# Power-law tail of an electron gas in a nonlinear dielectric oxide

I place the interface at $x=0$ and let the oxide fill $x>0$. A positive sheet charge at the interface holds $N_s$ electrons per area in the oxide, and the structure is neutral as a whole. I write $e>0$ for the elementary charge, so an electron carries $-e$. Field $E$, polarisation $P$ and displacement $D$ are components along $+x$, in SI units.

My premises are these:

- The oxide has no dopants or traps, and all quantities depend on $x$ alone.
- The electrons form a zero-temperature gas in $g$ equivalent, isotropic, parabolic bands of mass $m$, each with two spin states.
- The gas obeys the local three-dimensional Thomas-Fermi law.
- The dielectric obeys $E=AP^3$ with $A>0$, and I set $D=\varepsilon_0E+P\approx P$.
- Far from the interface $n$, $P$ and the potential $\phi$ go to zero, and the electrochemical potential lies at the band edge there.

Problem 6 adds a linear term to the dielectric law, and Problem 7 evaluates the neglected part of $D$.

## Problem 1. Density from potential

**Task.** Express the electron density $n$ through the local potential $\phi$.

**Solution.** The band edge has energy $-e\phi(x)$. The electrochemical potential is constant in equilibrium, and I have put its value at zero. The local Fermi energy, measured from the local band edge, is therefore

$$\frac{\hbar^2k_F^2}{2m}=e\phi .$$

I count states inside the Fermi sphere, with two spins and $g$ bands:

$$n=2g\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{g\,k_F^3}{3\pi^2}.$$

Eliminating $k_F$ gives

$$n=C\phi^{3/2},\qquad C=\frac{g\,(2me)^{3/2}}{3\pi^2\hbar^3}.$$

The potential is positive wherever there are electrons, and it decreases into the oxide.

## Problem 2. A first integral

**Task.** Combine Gauss's law with the dielectric law and find a relation between $P$ and $\phi$ that contains no $x$.

**Solution.** Gauss's law reads $dD/dx=-en$. With $D\approx P$ and $E=-d\phi/dx$ I have two first-order equations:

$$\frac{dP}{dx}=-eC\phi^{3/2},\qquad \frac{d\phi}{dx}=-AP^3 .$$

Dividing the first by the second removes $x$:

$$AP^3\,dP=eC\phi^{3/2}\,d\phi .$$

I integrate from the deep oxide, where both $P$ and $\phi$ vanish, to an arbitrary depth:

$$\frac{A}{4}P^4=\frac{2}{5}eC\phi^{5/2}.$$

Since the field points away from the positive sheet, I take the positive root:

$$P=\left(\frac{8eC}{5A}\right)^{1/4}\phi^{5/8}.$$

The exponent $5/8$ carries both ingredients: the fourth power comes from the cubic dielectric, and the power $5/2$ comes from the three-dimensional gas.

## Problem 3. The profile and its exponent

**Task.** Find $\phi(x)$ and $n(x)$.

**Solution.** I insert $P(\phi)$ into the equation for the potential:

$$\frac{d\phi}{dx}=-K\phi^{15/8},\qquad K=A^{1/4}\left(\frac{8eC}{5}\right)^{3/4}.$$

Separating the variables gives

$$\frac{d}{dx}\,\phi^{-7/8}=\frac{7K}{8}.$$

Integration brings one constant, which I write as a length $d$:

$$\phi(x)=\left[\frac{7K}{8}(x+d)\right]^{-8/7}.$$

The value at the interface is finite, so $d>0$. Raising $\phi$ to the power $3/2$ and multiplying by $C$ gives the density:

$$n(x)=\left(\frac{8^3\,5^9}{7^{12}\,C^2e^9A^3}\right)^{1/7}(x+d)^{-12/7}.$$

The prefactor contains the material parameters $A$, $g$ and $m$, but not $N_s$. The sheet density enters through $d$ alone. For $x\gg d$ the profile therefore approaches one common curve proportional to $x^{-12/7}$, whatever the sheet density.

## Problem 4. The width from the sheet density

**Task.** Determine $d$ as a function of $N_s$.

**Solution.** Gauss's law integrated over the whole oxide, with $P\to0$ at large depth, gives

$$P(0)=e\int_0^\infty n\,dx=eN_s .$$

For a density proportional to $(x+d)^{-12/7}$ the integral is elementary:

$$N_s=\int_0^\infty n(0)\left(1+\frac{x}{d}\right)^{-12/7}dx=\frac{7}{5}\,n(0)\,d .$$

Hence

$$n(x)=\frac{5N_s}{7d}\left(1+\frac{x}{d}\right)^{-12/7}.$$

I equate $n(0)=5N_s/(7d)$ with the expression of Problem 3 at $x=0$. The powers of $d$ combine to $d^{-5/7}$ on the side of the material parameters, and solving for $d$ yields

$$d=\frac{1}{7}\left(\frac{5^2\,8^3}{C^2e^9A^3N_s^7}\right)^{1/5}.$$

So $d\propto N_s^{-7/5}$. Because $n(0)\propto N_s/d$, the interface density follows $n(0)\propto N_s^{12/5}$. Doubling the sheet density divides the width by 2.64 and multiplies the interface density by 5.28.

## Problem 5. Where the electrons sit

**Task.** Find the fraction $p(x)$ of electrons deeper than $x$, the median depth and the mean depth.

**Solution.** Integrating the density from $x$ to infinity gives

$$p(x)=\frac{1}{N_s}\int_x^\infty n\,dx'=\left(1+\frac{x}{d}\right)^{-5/7}.$$

By Gauss's law the same fraction measures the polarisation, $P(x)=eN_s\,p(x)$. Inverting the relation gives the depth beyond which a fraction $p$ remains:

$$x=d\left(p^{-7/5}-1\right).$$

The median depth follows from $p=1/2$ and equals $(2^{7/5}-1)d$, or 1.64 $d$.

The mean depth behaves differently. At large $x$ the product $x\,n(x)$ is proportional to $x^{-5/7}$, so its integral up to a depth $X$ grows as $X^{2/7}$. The cubic law thus gives a finite total charge and a finite median, but an infinite mean depth. A finite mean needs a different dielectric law at weak polarisation.

## Problem 6. The linear term at weak polarisation

**Task.** Replace the dielectric law by

$$E=\frac{P}{\varepsilon_0\chi}+AP^3$$

with a constant linear susceptibility $\chi>0$. Find the new relation between $p$ and $x$, the final decay and the mean depth.

**Solution.** The two terms of $E$ are equal at the polarisation

$$P_c=\frac{1}{\sqrt{\varepsilon_0\chi A}} .$$

Above $P_c$ the cubic term is the larger one, and below $P_c$ the linear term is. The first integral of Problem 2 gains one term:

$$\frac{P^2}{2\varepsilon_0\chi}+\frac{A}{4}P^4=\frac25\,eC\phi^{5/2}.$$

I keep $d$ as defined by the formula of Problem 4, put $P=eN_s\,p$, and define

$$p_c=\frac{P_c}{eN_s},\qquad r=2p_c^2 .$$

The left side is then proportional to $p^4+rp^2$. Since $n=C\phi^{3/2}$, the density is proportional to the $3/5$ power of this sum. The prefactor is fixed by the case $r=0$, $p=1$, where Problem 4 applies:

$$n=\frac{5N_s}{7d}\left(p^4+rp^2\right)^{3/5}.$$

With $dp/dx=-n/N_s$ and $p(0)=1$, I obtain

$$x(p)=\frac{7d}{5}\int_p^1\frac{dq}{(q^4+rq^2)^{3/5}} .$$

For $r=0$ this returns $x=d(p^{-7/5}-1)$. For $r>0$ the integrand is smaller, so each fraction $p<1$ is reached at a smaller depth.

At $p\ll p_c$ the linear term dominates and $dp/dx\propto-p^{6/5}$. Then $p\propto x^{-5}$ and $n\propto x^{-6}$ at large depth. The power $-12/7$ is accordingly an intermediate law, which requires

$$d\ll x\ll x(p_c).$$

The mean depth is the area under $p(x)$, which equals the integral of $x(p)$ over $p$ from 0 to 1. Exchanging the order of integration gives

$$\langle x\rangle=\int_0^1x(p)\,dp=\frac{7d}{5}\int_0^1\frac{q\,dq}{(q^4+rq^2)^{3/5}} .$$

The substitution $s=q^{4/5}$ removes the integrable singularity at $q=0$:

$$\langle x\rangle=\frac{7d}{4}\int_0^1\frac{ds}{(r+s^{5/2})^{3/5}} .$$

This is finite for every $r>0$. The weak-polarisation response thus sets the mean depth, even when the cubic law describes the polarisation near the interface.

## Problem 7. A model GdTiO₃/SrTiO₃ interface

**Task.** Evaluate the profile on the SrTiO₃ side at 4 K, and test the premises with the resulting numbers.

**Solution.** For the side of the interface cell I take the compiled room-temperature lattice constant of cubic SrTiO₃, $a=$ 3.905 Å (Zhang 2017), and use it unchanged at low temperature. The other inputs are assumed model parameters:

- a sheet charge of 0.5 elementary charges per interface cell;
- $g=$ 3 isotropic bands with $m=$ 1.5 free-electron masses;
- a cubic coefficient $A=$ 7 × 10⁹ V m⁵/C³;
- a low-temperature linear susceptibility $\chi=$ 20000.

The numbers below belong to this model.

**Width and interface values.** The sheet density is $N_s=$ 3.28 × 10¹⁴ cm⁻², and the interface polarisation is $eN_s=$ 0.525 C/m². The formula of Problem 4 gives

- $d=$ 0.416 nm, which is 1.07 lattice constants;
- $n(0)=$ 5.63 × 10²¹ cm⁻³;
- a local Fermi energy $e\phi(0)=$ 0.370 eV.

The last two values refer to the pure cubic law.

**Profile.** The crossover lies at $P_c=$ 0.0284 C/m², or $p_c=$ 0.0541. I evaluate the depths for three remaining fractions, first with the cubic law and then with the linear term included. The densities in the last two columns follow the same order.

| Fraction deeper, $p$ | $x$, cubic (nm) | $x$, with linear term (nm) | $n$, cubic (cm⁻³) | $n$, with linear term (cm⁻³) |
|---|---|---|---|---|
| 1/2 | 0.682 | 0.677 | 1.07 × 10²¹ | 1.08 × 10²¹ |
| 1/4 | 2.48 | 2.42 | 2.02 × 10²⁰ | 2.13 × 10²⁰ |
| 1/10 | 10.0 | 8.86 | 2.24 × 10¹⁹ | 2.95 × 10¹⁹ |

The two terms of the field become equal at $x(p_c)=$ 17.8 nm. With the linear term the median depth is 0.677 nm and the mean depth is 4.12 nm. The mean exceeds the median because the slowly falling tail weights large depths.

Adding the linear term to the cubic law, the step of Problem 6, changes the depth $x(p)$ as plotted here for $N_s=$ 3.28 × 10¹⁴ cm⁻², $g=$ 3, $m=$ 1.5 free-electron masses, $A=$ 7 × 10⁹ V m⁵/C³ and $\chi=$ 20000. The two curves nearly coincide while most of the electrons lie deeper, and they separate as $p$ falls towards $p_c$. Below $p_c$ the depth with the linear term grows much more slowly with decreasing $p$ than the cubic law predicts.

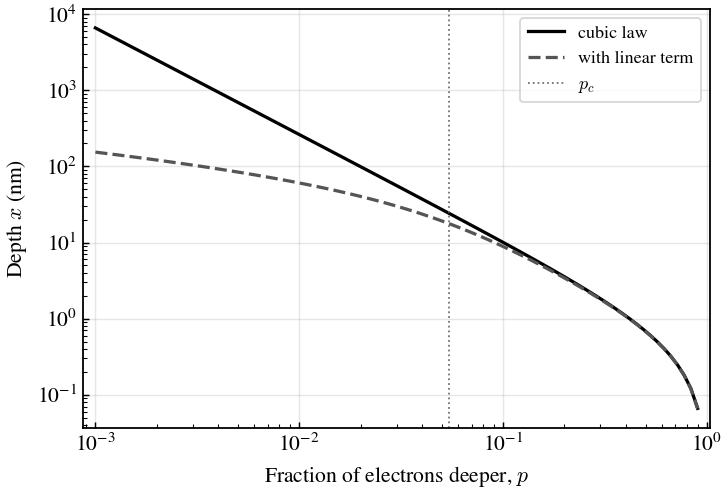

**Displacement.** At the interface the cubic part of the field gives $\varepsilon_0E/P=\varepsilon_0A(eN_s)^2=$ 0.0171. This ratio is proportional to $P^2$ and so decreases with depth. The linear part adds the constant $1/\chi=$ 5.00 × 10⁻⁵. These two numbers measure what I dropped when I set $D\approx P$.

**Local density law.** The Thomas-Fermi law needs a Fermi wavelength that varies slowly, which I express as $|d(1/k_F)/dx|\ll1$. In the cubic profile $k_F\propto n^{1/3}\propto(x+d)^{-4/7}$, hence

$$\left|\frac{d}{dx}\frac{1}{k_F}\right|=\frac{4}{7\,k_F\,(x+d)}\propto(x+d)^{-3/7}.$$

At the interface this equals 0.360, and it decreases into the tail. Within the cubic profile the local law is therefore weakest at the interface.

**Temperature.** At the crossover depth the local Fermi energy is

$$e\phi=e\phi(0)\left(3p_c^4\right)^{2/5},$$

with $e\phi(0)$ from the cubic law. Its value is 5.39 meV, while $k_BT$ is 0.345 meV. The thermal energy stays below a tenth of the local Fermi energy from the interface to the crossover, because $\phi$ decreases with depth.

Within these premises the electron gas has the intermediate profile

$$n(x)\propto(x+d)^{-12/7},\qquad d\propto N_s^{-7/5},$$

and the linear response of the oxide turns it into an $x^{-6}$ decay beyond the crossover.